Dear colleague,

An aluminium matrix in equilibrium with a metastable precipitate holds more zirconium than the same matrix in equilibrium with the stable precipitate. In the dilute limit the ratio of the two solubilities is $\exp(\Delta G/RT)$, where $\Delta G$ is the Gibbs energy of the metastable precipitate above the stable one, per mole of zirconium. I derive this for a model of Al$_3$Zr in its L1$_2$ and D0$_{23}$ forms, and then for a stable phase of another composition.

\section*{Premises and notation}

\begin{enumerate}
\item Temperature $T$ and pressure $p$ are fixed and uniform. Interfaces and coherency stresses contribute no energy, so bulk Gibbs energies suffice.
\item Both precipitates are stoichiometric Al$_3$Zr. Their Gibbs energies per mole of formula units are $G_L$ for L1$_2$ and $G_D$ for D0$_{23}$. One formula unit contains one Zr atom, so these are also energies per mole of solute.
\item L1$_2$ is assumed to be the metastable form: $\Delta G = G_L - G_D > 0$.
\item The matrix is a solution with zirconium mole fraction $x$ and Gibbs energy $g(x)$ per mole of atoms. It is stable against demixing, $g''(x)>0$, for $0<x<1/4$.
\item Each precipitate has an equilibrium with the matrix at some composition between $0$ and $1/4$. I call these compositions $x_L$ and $x_D$.
\end{enumerate}

The solubility $x_L$ belongs to a constrained equilibrium: matrix and L1$_2$ exchange atoms freely, while D0$_{23}$ is absent. The Gibbs energy is then minimised with respect to the amount of L1$_2$ alone.

\section*{Equilibrium with one precipitate}

Let a closed alloy contain $N_{\rm Al}$ and $N_{\rm Zr}$ moles of the two elements, and let $\xi$ moles of formula units of precipitate $P$ form, with $P=L$ or $D$. Conservation of atoms gives
\begin{equation}
G(\xi)=G_m(N_{\rm Al}-3\xi,\;N_{\rm Zr}-\xi)+\xi\,G_P ,
\label{total}
\end{equation}
where $G_m$ is the Gibbs energy of the matrix. Its derivatives with respect to the mole numbers are the chemical potentials, so
\begin{equation}
\frac{dG}{d\xi}=G_P-3\mu_{\rm Al}-\mu_{\rm Zr}.
\label{slope}
\end{equation}
With both phases present, the derivative vanishes at equilibrium:
\begin{equation}
3\mu_{\rm Al}(x_P)+\mu_{\rm Zr}(x_P)=G_P .
\label{eq}
\end{equation}

To see that this is a minimum, write $G_m=n\,g(x)$, with $n$ the moles of atoms in the matrix. Along the reaction $dn/d\xi=-4$ and $dx/d\xi=-(1-4x)/n$. Differentiating twice gives
\begin{equation}
\frac{d^2G}{d\xi^2}=\frac{(1-4x)^2}{n}\,g''(x)>0 .
\label{second}
\end{equation}

\section*{Why the metastable solubility is higher}

Differentiating $n\,g(x)$ with respect to the mole number of each element yields
\begin{equation}
\mu_{\rm Al}=g-x\,g',\qquad \mu_{\rm Zr}=g+(1-x)\,g' .
\label{mu}
\end{equation}
Define $\Phi(x)=3\mu_{\rm Al}(x)+\mu_{\rm Zr}(x)$. Equation~\eqref{mu} turns it into
\begin{equation}
\Phi(x)=4g+(1-4x)\,g' ,
\end{equation}
and one more derivative gives
\begin{equation}
\Phi'(x)=4g'-4g'+(1-4x)\,g''=(1-4x)\,g''(x).
\label{phiprime}
\end{equation}
Hence $\Phi$ increases throughout $0<x<1/4$. Each precipitate therefore has a single equilibrium composition in this interval.

By \eqref{eq}, $\Phi(x_L)=G_L$ and $\Phi(x_D)=G_D$. Subtracting and using \eqref{phiprime},
\begin{equation}
\int_{x_D}^{x_L}(1-4x)\,g''(x)\,dx=\Delta G .
\label{integral}
\end{equation}
The integrand is positive and so is $\Delta G$, which requires $x_L>x_D$. This ordering follows from the stability of the matrix and needs no dilute approximation.

\section*{The dilute matrix}

I now add a sixth premise: from $x=0$ to beyond $x_L$, zirconium obeys Henry's law,
\begin{equation}
\mu_{\rm Zr}=\mu^{*}_{\rm Zr}+RT\ln x ,
\label{henry}
\end{equation}
with $\mu^{*}_{\rm Zr}$ independent of $x$. At fixed $T$ and $p$ the Gibbs--Duhem equation reads $(1-x)\,d\mu_{\rm Al}+x\,d\mu_{\rm Zr}=0$. Since $x\,d\mu_{\rm Zr}=RT\,dx$, we have $d\mu_{\rm Al}=-RT\,dx/(1-x)$. Integration from pure aluminium with the matrix structure, whose chemical potential is $\mu^{\circ}_{\rm Al}$, gives
\begin{equation}
\mu_{\rm Al}=\mu^{\circ}_{\rm Al}+RT\ln(1-x).
\label{raoult}
\end{equation}
The solvent activity is thus $1-x$, and it tends to 1 as $x$ tends to zero.

Put \eqref{henry} and \eqref{raoult} into \eqref{eq} and define the standard Gibbs energy of dissolution
\begin{equation}
W_P=3\mu^{\circ}_{\rm Al}+\mu^{*}_{\rm Zr}-G_P .
\label{W}
\end{equation}
The solubility then satisfies
\begin{equation}
x_P\,(1-x_P)^3=\exp\!\left(-\frac{W_P}{RT}\right).
\label{product}
\end{equation}
The reference potentials are common to both precipitates, so $W_D-W_L=\Delta G$. Dividing \eqref{product} for L1$_2$ by \eqref{product} for D0$_{23}$ gives
\begin{equation}
\frac{x_L}{x_D}=\exp\!\left(\frac{\Delta G}{RT}\right)\left(\frac{1-x_D}{1-x_L}\right)^{3}.
\label{ratio}
\end{equation}
The last factor is the correction for solvent activity. Because $x_L>x_D$, it exceeds 1, and because $1-x_D<1$, it stays below $(1-x_L)^{-3}$. When both solubilities tend to zero at fixed $\Delta G/RT$, it tends to 1, leaving
\begin{equation}
\frac{x_L}{x_D}\longrightarrow\exp\!\left(\frac{\Delta G}{RT}\right).
\label{main}
\end{equation}

The energy in \eqref{main} refers to one mole of zirconium. If the gap between the two forms is quoted as $\Delta g$ per mole of atoms, then $\Delta G=4\,\Delta g$, since a formula unit has four atoms. Inserting $\Delta g$ in place of $\Delta G$ would return the fourth root of the ratio in \eqref{main}.

\section*{What this means for driving forces}

Define the driving force for precipitation, per mole of formula units formed from a matrix of composition $x$, as $A_P(x)=-dG/d\xi$. From \eqref{slope} and \eqref{eq},
\begin{equation}
A_P(x)=\Phi(x)-G_P=\Phi(x)-\Phi(x_P).
\label{drive}
\end{equation}
A positive value favours growth and a negative value favours dissolution. Since $\Phi$ increases, $A_P$ has the sign of $x-x_P$. In addition,
\begin{equation}
A_D(x)-A_L(x)=G_L-G_D=\Delta G
\label{gap}
\end{equation}
at every matrix composition. For $x_D<x<x_L$ the matrix is supersaturated with respect to D0$_{23}$ and undersaturated with respect to L1$_2$. An L1$_2$ particle in such a matrix lowers the Gibbs energy by dissolving.

Under the dilute laws, \eqref{drive} becomes
\begin{equation}
A_P(x)=W_P+RT\ln\!\left[x(1-x)^3\right].
\label{drivedilute}
\end{equation}

\section*{A stable phase of another composition}

Suppose the metastable compound is M$_a$B, with $a$ solvent atoms M per solute atom B, and the stable phase is M$_b$B. Their Gibbs energies per mole of B are $G_{\rm meta}$ and $G_{\rm st}$, and the matrix compositions in equilibrium with them are $x_{\rm meta}$ and $x_{\rm st}$. Let both compositions lie below $1/(a+1)$, and let $g''>0$ up to that limit.

The reference is now the stable assemblage, that is, M$_b$B together with matrix of composition $x_{\rm st}$. The excess of the metastable compound over it is
\begin{equation}
\Delta G_{\rm a}=G_{\rm meta}-G_{\rm st}-(a-b)\,\mu_{\rm M}(x_{\rm st}).
\label{assemblage}
\end{equation}
Metastability means $\Delta G_{\rm a}>0$. Equilibrium of the stable pair gives $G_{\rm st}=b\,\mu_{\rm M}(x_{\rm st})+\mu_{\rm B}(x_{\rm st})$, so \eqref{assemblage} equals $\Phi_a(x_{\rm meta})-\Phi_a(x_{\rm st})$ with $\Phi_a=a\,\mu_{\rm M}+\mu_{\rm B}$. The steps that led to \eqref{phiprime} now give
\begin{equation}
\Phi_a'(x)=\left[1-(a+1)x\right]g''(x)>0 ,
\end{equation}
and again $x_{\rm meta}>x_{\rm st}$.

Cementite and graphite correspond to $a=3$ and $b=0$. Take Fe$_3$C as stoichiometric, graphite as pure carbon, and the dilute laws \eqref{henry} and \eqref{raoult} for carbon in iron. Equilibrium with graphite fixes $\mu_{\rm C}$ directly, while equilibrium with cementite fixes $3\mu_{\rm Fe}+\mu_{\rm C}$. Subtracting the two conditions gives
\begin{equation}
\frac{x_{\rm C}({\rm cementite})}{x_{\rm C}({\rm graphite})}
=\frac{\exp(\Delta G_f/RT)}{\left[1-x_{\rm C}({\rm cementite})\right]^3},
\label{iron}
\end{equation}
where $\Delta G_f$ is the Gibbs energy of forming Fe$_3$C from graphite and pure iron with the matrix structure. If $\Delta G_f>0$, the right-hand side exceeds 1. In the dilute limit the ratio tends to $\exp(\Delta G_f/RT)$.

\section*{Numerical illustration: Zr in Al at 700 K}

The two energies below are assumed parameters, so the results belong to the model. I assume that L1$_2$ lies $\Delta g=$ 2 kJ/mol of atoms above D0$_{23}$, and that the dissolution energy of D0$_{23}$ is $W_D=$ 50 kJ/mol of zirconium.

The gap per mole of zirconium is $\Delta G=4\,\Delta g=$ 8.00 kJ/mol, and hence $W_L=W_D-\Delta G=$ 42.0 kJ/mol. With $RT=$ 5.82 kJ/mol, the exponent $\Delta G/RT$ is 1.37. Solving \eqref{product} for each precipitate gives the solubilities:

\begin{center}
\begin{tabular}{lcc}
Precipitate & $W_P$ (kJ/mol) & Solubility (at.\%)\\
\hline
D0$_{23}$ (stable) & 50 & 0.0186\\
L1$_2$ (metastable) & 42.0 & 0.0736
\end{tabular}
\end{center}

Their ratio is 3.960, while the dilute formula \eqref{main} gives 3.953. The solvent-activity factor in \eqref{ratio} accounts for the difference of 0.17\%. Using the energy per mole of atoms by mistake would have given a ratio of 1.41.

As a check that bypasses \eqref{product}, take a closed alloy with an overall zirconium content of 0.2 at.\%. Minimising \eqref{total} numerically over $\xi$ leaves 0.0186 at.\% Zr in the matrix with D0$_{23}$ and 0.0736 at.\% with L1$_2$.

Finally, consider a matrix containing 0.04 at.\% Zr, which lies between the two solubilities. Equation~\eqref{drivedilute} gives a driving force of 4.46 kJ/mol for D0$_{23}$ and −3.54 kJ/mol for L1$_2$. In this model matrix D0$_{23}$ can grow while L1$_2$ dissolves, and the two driving forces differ by $\Delta G$, as \eqref{gap} requires.

The plot below shows both driving forces against the zirconium content of the matrix, with $T=$ 700 K, $\Delta g=$ 2 kJ/mol of atoms and $W_D=$ 50 kJ/mol of zirconium held fixed. Each curve crosses zero at the solubility of its own precipitate, and the vertical distance between the curves is $\Delta G$ at every composition. Between the two crossings the driving force is positive for D0$_{23}$ and negative for L1$_2$.

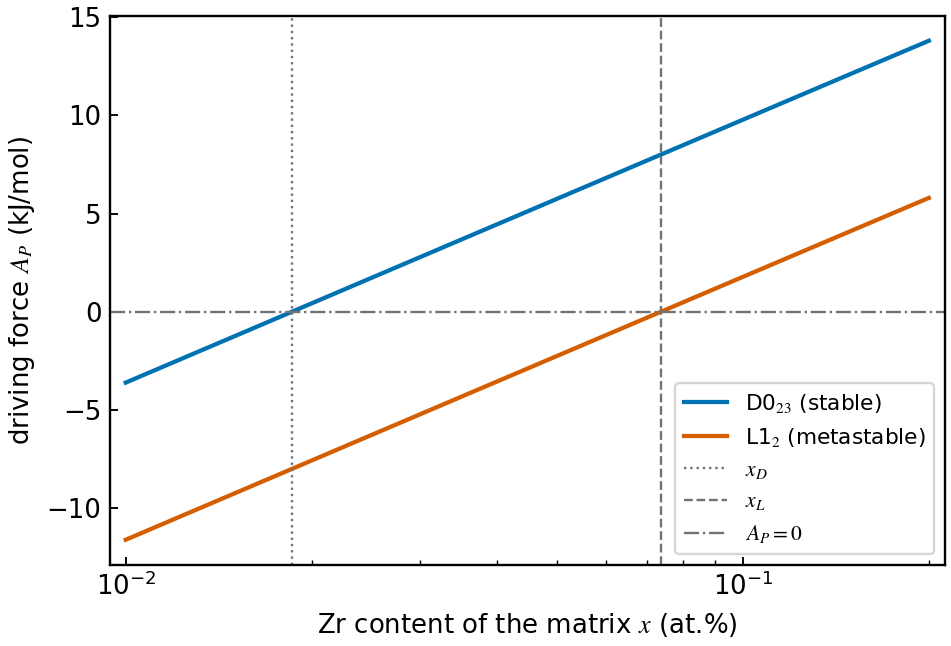

With best regards